# Electron–phonon energy transfer from the Eliashberg moment

## 1. Model and result

A short laser pulse leaves the electrons of a uniform metal film at temperature $T_e$ and its lattice at $T_L$. The film has volume $V$. We want the power per volume $p$ that passes from the electrons to the lattice. Boltzmann's constant is $k$, $\omega$ denotes angular frequency, and electron energies are measured from the chemical potential.

**Hamiltonian.** The lattice is harmonic, with real mass-weighted normal coordinates $Q_\nu$ and energy $\frac12\sum_\nu(\dot Q_\nu^2+\omega_\nu^2Q_\nu^2)$. The film is clamped to a rigid support, so all $\omega_\nu>0$. The electrons are independent, each with the Hamiltonian

$$h=h_0+\sum_\nu Q_\nu W^\nu . \tag{1}$$

The eigenstates $a$ of $h_0$ have energies $\varepsilon_a$; the label includes spin. The operators $W^\nu$ are Hermitian. The mean electronic force and the static electronic screening are counted in the equilibrium positions and in the $\omega_\nu$, which are taken as independent of temperature.

**Occupations.** The Fermi and Bose functions are

$$f(\varepsilon)=\frac1{e^{\varepsilon/kT_e}+1},\qquad n(\omega,T)=\frac1{e^{\hbar\omega/kT}-1}.$$

**Flat band.** The levels are dense enough for sums over them to be smooth functions of energy. Define

$$g=\frac1V\sum_a\delta(\varepsilon-\varepsilon_a),\qquad K_\nu=\sum_{ab}|W^\nu_{ab}|^2\,\delta(\varepsilon-\varepsilon_a)\,\delta(\varepsilon'-\varepsilon_b). \tag{2}$$

Thus $g$ is the density of states per volume for both spins. Both $g$ and $K_\nu$ are taken as constant in a window about the Fermi level that is wide compared with $kT_e$ and $\hbar\omega_\nu$. Energy integrals then run over the whole real axis, and two of them recur:

$$\int[f(\varepsilon)-f(\varepsilon+E)]\,d\varepsilon=E,\qquad \int f(1-f)\,d\varepsilon=kT_e. \tag{3}$$

The first vanishes at $E=0$ and has the $E$-derivative $-\int f'\,d\varepsilon=1$. The second follows from $f(1-f)=-kT_e f'$.

**Eliashberg function.** With the one-phonon matrix element $M^\nu_{ab}=\sqrt{\hbar/2\omega_\nu}\,W^\nu_{ab}$, define the dimensionless function

$$\alpha^2F(\omega)=\frac1{\hbar gV}\sum_{\nu ab}|M^\nu_{ab}|^2\delta(\varepsilon_a)\delta(\varepsilon_b)\delta(\omega-\omega_\nu)=\frac1{2gV}\sum_\nu\frac{K_\nu}{\omega_\nu}\delta(\omega-\omega_\nu). \tag{4}$$

Spin is counted both in the sum and in $g$, so it cancels in $\alpha^2F$. The moments are $\lambda\langle\omega^m\rangle=2\int_0^\infty\omega^{m-1}\alpha^2F\,d\omega$, and $m=0$ gives the coupling constant $\lambda$. By (4),

$$\lambda\langle\omega^2\rangle=\frac1{gV}\sum_\nu K_\nu,\qquad \lambda\langle\omega^4\rangle=\frac1{gV}\sum_\nu K_\nu\omega_\nu^2. \tag{5}$$

**Result to be derived.** To second order in $W$, and for $kT_e$ and $kT_L$ large compared with the phonon energies,

$$\boxed{p=G\,(T_e-T_L),\qquad G=\pi\hbar k\,\lambda\langle\omega^2\rangle\,g.} \tag{6}$$

## 2. Route A: counting phonons with the golden rule

The lattice is quantised. We count emission and absorption events, and take the limit of high temperature last.

**Step 1: transition rates.** Let mode $\nu$ hold $n_\nu$ quanta on average. An electron goes from $b$ to $a$ by absorbing one, and from $a$ to $b$ by emitting one. With independent occupations and $f_a=f(\varepsilon_a)$, Fermi's golden rule gives

$$w_{\rm abs}=\frac{2\pi}{\hbar}|M^\nu_{ab}|^2\,n_\nu\,f_b(1-f_a)\,\delta(\varepsilon_a-\varepsilon_b-\hbar\omega_\nu),$$

$$w_{\rm em}=\frac{2\pi}{\hbar}|M^\nu_{ab}|^2\,(n_\nu+1)\,f_a(1-f_b)\,\delta(\varepsilon_a-\varepsilon_b-\hbar\omega_\nu).$$

**Step 2: sum over electron states.** Sum $w_{\rm em}-w_{\rm abs}$ over $a$ and $b$. By (2) the sum becomes a double energy integral with weight $K_\nu$, and the delta function removes one integration. The prefactor is $(2\pi/\hbar)(\hbar/2\omega_\nu)=\pi/\omega_\nu$. Writing $f=f(\varepsilon)$ and $f_+=f(\varepsilon+\hbar\omega_\nu)$,

$$\dot n_\nu=\frac{\pi K_\nu}{\omega_\nu}\int\big[(n_\nu+1)f_+(1-f)-n_\nu f(1-f_+)\big]\,d\varepsilon. \tag{7}$$

**Step 3: reduce the Fermi factors.** The two products in (7) have the difference $f(1-f_+)-f_+(1-f)=f-f_+$ and the ratio $f(1-f_+)/[f_+(1-f)]=e^{\hbar\omega_\nu/kT_e}$. Solving for them, with $n_e=n(\omega_\nu,T_e)$,

$$f_+(1-f)=n_e\,(f-f_+),\qquad f(1-f_+)=(n_e+1)(f-f_+). \tag{8}$$

The bracket in (7) becomes

$$[(n_\nu+1)n_e-n_\nu(n_e+1)](f-f_+)=(n_e-n_\nu)(f-f_+).$$

By (3), $f-f_+$ integrates to $\hbar\omega_\nu$. Hence

$$\dot n_\nu=\Gamma_\nu\,[n(\omega_\nu,T_e)-n_\nu],\qquad \Gamma_\nu=\pi\hbar K_\nu. \tag{9}$$

Each mode relaxes towards the Bose occupation at the electron temperature. The rate $\Gamma_\nu$ contains neither temperature.

**Step 4: sum the energy.** Set $n_\nu=n(\omega_\nu,T_L)$, multiply (9) by $\hbar\omega_\nu/V$ and sum over modes. With (4),

$$p=2\pi g\int_0^\infty(\hbar\omega)^2\,\alpha^2F(\omega)\,[n(\omega,T_e)-n(\omega,T_L)]\,d\omega. \tag{10}$$

No condition on $\hbar\omega/kT$ has been used so far.

**Step 5: high temperature.** The thermal energy of a mode has the derivative

$$\frac{\partial(\hbar\omega\,n)}{\partial T}=k\,\phi\!\left(\frac{\hbar\omega}{kT}\right),\qquad \phi(x)=\left[\frac{x/2}{\sinh(x/2)}\right]^2 .$$

So (10), written again as a sum over modes, is

$$p=\frac kV\sum_\nu\Gamma_\nu\int_{T_L}^{T_e}\phi\!\left(\frac{\hbar\omega_\nu}{kT}\right)dT. \tag{11}$$

As $x\to0$, $\phi\to1$. The integral tends to $T_e-T_L$, and (5) gives

$$G=\frac{\pi\hbar k}{V}\sum_\nu K_\nu=\pi\hbar k\,\lambda\langle\omega^2\rangle\,g,$$

which is (6).

**Step 6: bound on the error.** Since $(2m+1)!\ge6^m m!$, comparing power series term by term gives $1\le(\sinh y)/y\le e^{y^2/6}$. With $y=x/2$,

$$1-\frac{x^2}{12}\le e^{-x^2/12}\le\phi(x)\le1 .$$

Insert these bounds in (11). The mean of $1/T^2$ between $T_L$ and $T_e$ is $1/(T_eT_L)$, and the mode sums are those of (5). For either sign of $T_e-T_L$,

$$1-\zeta\le\frac{p}{G(T_e-T_L)}\le1,\qquad \zeta=\frac{\hbar^2\langle\omega^4\rangle}{12\,k^2T_eT_L\,\langle\omega^2\rangle}. \tag{12}$$

The linear law therefore overestimates the magnitude of (10), by at most the fraction $\zeta$ of its own value.

## 3. Route B: Brownian motion of the lattice in the electron gas

Now the $Q_\nu(t)$ are classical from the start. The electrons exert on each the force $-\sum_{ab}W^\nu_{ab}c_a^\dagger c_b$, where $c_a^\dagger$ creates an electron in state $a$. We split this force into a mean response to the motion and a fluctuation, and compute the work done by each. No result of Route A is used.

A force on mode $\nu$ caused by another mode $\nu'$ does mean work proportional to $\langle\dot Q_\nu(t)Q_{\nu'}(t-s)\rangle$. At second order in $W$ this average is taken in the uncoupled thermal lattice, where it vanishes. We can thus treat one mode at a time and drop its index.

**Step 1: response of the electrons.** The one-electron density matrix obeys $i\hbar\dot\rho=[h,\rho]$. Put $\rho_{ab}=f_a\delta_{ab}+\rho^{(1)}_{ab}$, with $f_a=f(\varepsilon_a)$ and $\omega_{ab}=(\varepsilon_a-\varepsilon_b)/\hbar$. To first order in $W$,

$$i\hbar\dot\rho^{(1)}_{ab}=\hbar\omega_{ab}\,\rho^{(1)}_{ab}+(f_b-f_a)W_{ab}\,Q(t).$$

The retarded solution is

$$\rho^{(1)}_{ab}(t)=-\frac i\hbar(f_b-f_a)W_{ab}\int_0^\infty e^{-i\omega_{ab}s}\,Q(t-s)\,ds .$$

The induced force is $X=-\sum_{ab}W_{ba}\rho^{(1)}_{ab}$. The cosine part of the exponential drops out, because $f_b-f_a$ is odd under exchange of $a$ and $b$. This leaves

$$X(t)=\int_0^\infty\chi(s)\,Q(t-s)\,ds,\qquad \chi(s)=\frac1\hbar\sum_{ab}|W_{ab}|^2(f_b-f_a)\sin\omega_{ab}s. \tag{13}$$

**Step 2: memory kernel.** Put $\varepsilon_b=\varepsilon$ and $\varepsilon_a=\varepsilon+\hbar\Omega$, and use (2). By (3) the integral over $\varepsilon$ gives $\hbar\Omega$. Represent the finite width of the flat window by a factor $e^{-\Omega^2/\Omega_c^2}$, with $\Omega_c\gg\omega$. Then

$$\chi(s)=\hbar K\int_{-\infty}^{\infty}\Omega\,e^{-\Omega^2/\Omega_c^2}\sin\Omega s\;d\Omega=-\eta'(s),$$

$$\eta(s)=\hbar K\int_{-\infty}^{\infty}e^{-\Omega^2/\Omega_c^2}\cos\Omega s\;d\Omega=\sqrt\pi\,\hbar K\,\Omega_c\,e^{-\Omega_c^2s^2/4}.$$

**Step 3: friction.** Integrate (13) by parts:

$$X(t)=\eta(0)\,Q(t)-\int_0^\infty\eta(s)\,\dot Q(t-s)\,ds .$$

The first term is a static change of the spring constant, already counted in $\omega$. In the second, $\eta$ decays in a time of order $1/\Omega_c$, so for $\omega/\Omega_c\to0$ the velocity comes out of the integral. What remains is a friction force $-\Gamma\dot Q$ with

$$\Gamma=\int_0^\infty\eta(s)\,ds=\pi\hbar K. \tag{14}$$

The cutoff has cancelled.

**Step 4: noise.** Let $\xi$ be the force minus its mean, evaluated in the unperturbed Fermi gas. Wick's theorem gives the symmetrised correlation function

$$S(t)=\tfrac12\langle\xi(t)\xi(0)+\xi(0)\xi(t)\rangle=\sum_{ab}|W_{ab}|^2f_b(1-f_a)\cos\omega_{ab}t .$$

The Fourier transform of the cosine is $\pi[\delta(\Omega-\omega_{ab})+\delta(\Omega+\omega_{ab})]$. With (2),

$$\tilde S(\Omega)=\int S(t)\,e^{i\Omega t}dt=\pi\hbar K\int f(\varepsilon)\,[2-f(\varepsilon+\hbar\Omega)-f(\varepsilon-\hbar\Omega)]\,d\varepsilon .$$

This spectrum varies on the scale $kT_e/\hbar$, and the oscillator samples it at $\Omega=\omega$. For $\hbar\omega\ll kT_e$ we replace it by its value at zero frequency, which by (3) is $2\pi\hbar K\,kT_e$. The noise is then white:

$$\langle\xi(t)\xi(t')\rangle=2\Gamma kT_e\,\delta(t-t'). \tag{15}$$

Friction and noise were computed separately; (15) shows that they satisfy the classical fluctuation–dissipation relation at the electron temperature.

**Step 5: energy balance.** The mode obeys the Langevin equation

$$\ddot Q+\Gamma\dot Q+\omega^2Q=\xi(t).$$

Take an interval $\Delta t$ that is long compared with $\hbar/kT_e$ and short compared with $1/\omega$. The noise delivers an impulse $J=\int\xi\,dt$ of zero mean, independent of the initial velocity. By (15), $\langle J^2\rangle=2\Gamma kT_e\Delta t$. The mean gain of kinetic energy is

$$\tfrac12\langle(\dot Q+J)^2-\dot Q^2\rangle=\tfrac12\langle J^2\rangle=\Gamma kT_e\,\Delta t .$$

In the same interval friction removes $\Gamma\langle\dot Q^2\rangle\Delta t$, and the spring force conserves the mode energy $E$. Thus

$$\frac{d\langle E\rangle}{dt}=\Gamma\,\big(kT_e-\langle\dot Q^2\rangle\big). \tag{16}$$

**Step 6: sum over modes.** Classical equipartition at the lattice temperature gives $\langle\dot Q_\nu^2\rangle=kT_L$ for every mode. Summing (16) and using (14) and (5),

$$p=\frac{k(T_e-T_L)}V\sum_\nu\pi\hbar K_\nu=\pi\hbar k\,\lambda\langle\omega^2\rangle\,g\,(T_e-T_L),$$

which is (6) again. The friction coefficient (14) equals the occupation relaxation rate in (9). In both routes $G$ is $k$ times the sum of the mode damping rates per volume.

## 4. The electron relaxation rate

For constant $g$, the symmetry $f(\varepsilon)+f(-\varepsilon)=1$ keeps the electron number fixed at a fixed chemical potential. With $v=\varepsilon/kT_e$, the electronic heat capacity per volume is

$$C_e=g\int\varepsilon\,\frac{\partial f}{\partial T_e}\,d\varepsilon=gk^2T_e\int\frac{v^2e^v}{(e^v+1)^2}\,dv=\gamma T_e,\qquad \gamma=\frac{\pi^2}{3}k^2g .$$

After the pulse, let no energy leave the film, and leave the interaction energy out of the balance. Then $C_e\dot T_e=-p$, and (6) becomes

$$\boxed{\dot T_e=-\frac{T_e-T_L}{\tau},\qquad \frac1\tau=\frac G{C_e}=\frac{3\hbar\,\lambda\langle\omega^2\rangle}{\pi kT_e}.} \tag{17}$$

The density of states cancels. Since $\tau\propto T_e$, this is an instantaneous rate, and a large excess temperature does not decay as a single exponential.

The lattice obeys $C_L\dot T_L=p$, with the classical value $C_L=3n_{\rm at}k$ for $n_{\rm at}$ atoms per volume. Start from $T_e=T_0$ and $T_L=T_{L0}$, and put $\Theta=C_L/\gamma$. Energy conservation fixes the lattice temperature and the common final temperature $T_f$:

$$T_L=T_{L0}+\frac{T_0^2-T_e^2}{2\Theta},\qquad T_f=\sqrt{\Theta^2+T_0^2+2\Theta T_{L0}}-\Theta .$$

With $T_b=T_f+2\Theta$, the difference factorises as $T_e-T_L=(T_e-T_f)(T_e+T_b)/2\Theta$. Integrating (17) by partial fractions gives the time needed to cool to $T_e$:

$$t=\frac{C_L}{G(T_f+\Theta)}\left[T_f\ln\frac{T_0-T_f}{T_e-T_f}+T_b\ln\frac{T_0+T_b}{T_e+T_b}\right]. \tag{18}$$

As $T_e\to T_f$ the first logarithm diverges and the second stays finite. The final approach is therefore exponential, with rate $1/\tau_f=G\,[1/(\gamma T_f)+1/C_L]$.

## 5. A contact film with soft phonons

**Softening leaves $G$ unchanged.** Let $u_i$ be the Cartesian displacements of the atoms and $m_i$ their masses. The normal coordinates are $Q_\nu=\sum_ie_{i\nu}\sqrt{m_i}\,u_i$ with an orthogonal matrix $e$. Hence $W^\nu=\sum_ie_{i\nu}m_i^{-1/2}\,\partial h/\partial u_i$, and

$$\sum_\nu|W^\nu_{ab}|^2=\sum_i\frac1{m_i}\left|\left(\frac{\partial h}{\partial u_i}\right)_{ab}\right|^2 .$$

The force constants do not appear on the right. By (2) and (5) they do not appear in $\lambda\langle\omega^2\rangle$ either. Halving all frequencies at fixed masses, electron states and $\partial h/\partial u_i$ multiplies $\lambda$ by 4, divides $\zeta$ by 4, and leaves $G$ and $\tau$ as they were.

**Model.** Take a metal contact film with the assumed spectrum $\alpha^2F=\lambda\,\omega^2/\omega_D^2$ for $\omega<\omega_D$, and zero above. Then

$$\langle\omega^2\rangle=\frac{\omega_D^2}2,\qquad \langle\omega^4\rangle=\frac{\omega_D^4}3,\qquad \zeta=\frac{(\hbar\omega_D)^2}{18\,k^2T_eT_L}.$$

The assumed parameters are $\hbar\omega_D$ = 10 meV, $\lambda$ = 1.2, $g$ = 2 × 10²² eV⁻¹ cm⁻³ and $n_{\rm at}$ = 3 × 10²² cm⁻³. All numbers below belong to this model.

They give $\hbar\omega_D/k$ = 116 K, $\hbar^2\lambda\langle\omega^2\rangle$ = 60 meV² and $G$ = 7.91 × 10¹⁶ W m⁻³ K⁻¹. The table compares the integral (10) with the linear law. Each ratio lies between the bounds (12).

The plot below shows the ratio $p/[G(T_e-T_L)]$ against $T_L$, for $T_e=2T_L$ together with its lower bound $1-\zeta$, and for a fixed $T_e$ = 2000 K. For $T_e=2T_L$ the ratio merges with the bound and approaches 1 above $\hbar\omega_D/k$, but falls well below 1 at low temperature. With the hot electrons it stays close to 1 even for $T_L$ well below $\hbar\omega_D/k$, because $\zeta$ depends on the product $T_eT_L$.

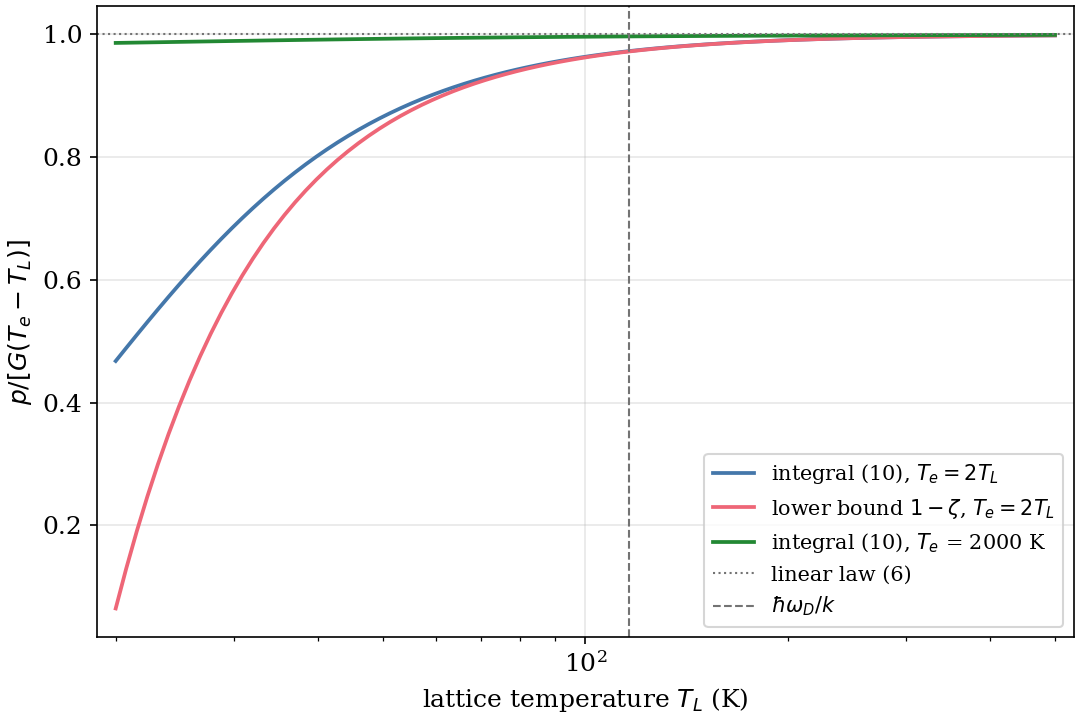

| $T_L$ (K) | $T_e$ (K) | $p/[G(T_e-T_L)]$ | $1-\zeta$ |
|---|---|---|---|
| 30 | 60 | 0.6878 | 0.5844 |
| 100 | 200 | 0.9637 | 0.9626 |
| 300 | 2000 | 0.9988 | 0.9988 |

The heat capacities follow from $\gamma$ = 78.3 J m⁻³ K⁻² and $C_L$ = 1.24 × 10⁶ J m⁻³ K⁻¹. Let the pulse leave $T_0$ = 2000 K with $T_{L0}$ = 300 K. The initial relaxation time (17) is 1.98 ps, and the film settles at $T_f$ = 420 K. By (18), $T_e-T_f$ falls to half its initial value in 1.01 ps. The final approach has $\tau_f$ = 0.405 ps.

## 6. What each route assumes

**Both routes**

- The film is uniform, the lattice harmonic and the electrons independent. The coupling is linear in the displacements, as in (1).
- The transfer is computed to second order in $W$, with sharp electron levels and weakly damped modes, $\Gamma_\nu\ll\omega_\nu$.
- Both $g$ and $K_\nu$ are constant over a window wide compared with $kT_e$ and $\hbar\omega_\nu$. This makes $\Gamma_\nu$, and hence $G$, independent of temperature, and it gives $C_e=\gamma T_e$.
- Each subsystem is kept thermal at its own temperature by internal collisions, which transfer no energy to the other.

**Route A**

- The lattice is quantised. The state is described by mean occupations, with no coherence between levels and no correlation between electron and phonon occupations.
- The golden rule applies: there are time intervals long compared with $1/\omega_\nu$ over which the occupations change little.
- The Fermi form of $f$ enters in (8). The Bose form of $n_\nu$ enters in (10), so (9) holds for a nonthermal phonon occupation too.
- High temperature enters in Step 5, after (10) has been obtained. By (12), $\zeta\ll1$ suffices for (6), and this is a condition on the product $T_eT_L$.

**Route B**

- The lattice is classical and obeys equipartition, which requires $\hbar\omega_\nu\ll kT_L$. The noise is white, which requires $\hbar\omega_\nu\ll kT_e$. The two conditions are imposed separately, and the route yields the limit (6) without the correction (12).
- The electrons respond linearly, with a memory short compared with the period, $\omega_\nu\ll\Omega_c$. Different modes are uncorrelated.
- The lattice state enters (16) through $\langle\dot Q_\nu^2\rangle$. If the modes have separate temperatures $T_\nu$, (6) holds with $T_L$ replaced by $\sum_\nu K_\nu T_\nu/\sum_\nu K_\nu$.
- The friction uses the first integral in (3), which requires $f$ to fall from 1 to 0 within the flat window. The noise uses the second. For independent nonthermal occupations $f(\varepsilon)$ that fall in this way and vary slowly on the scale $\hbar\omega_\nu$, (6) therefore holds with the same $G$ and with $kT_e$ replaced by $\int f(1-f)\,d\varepsilon$.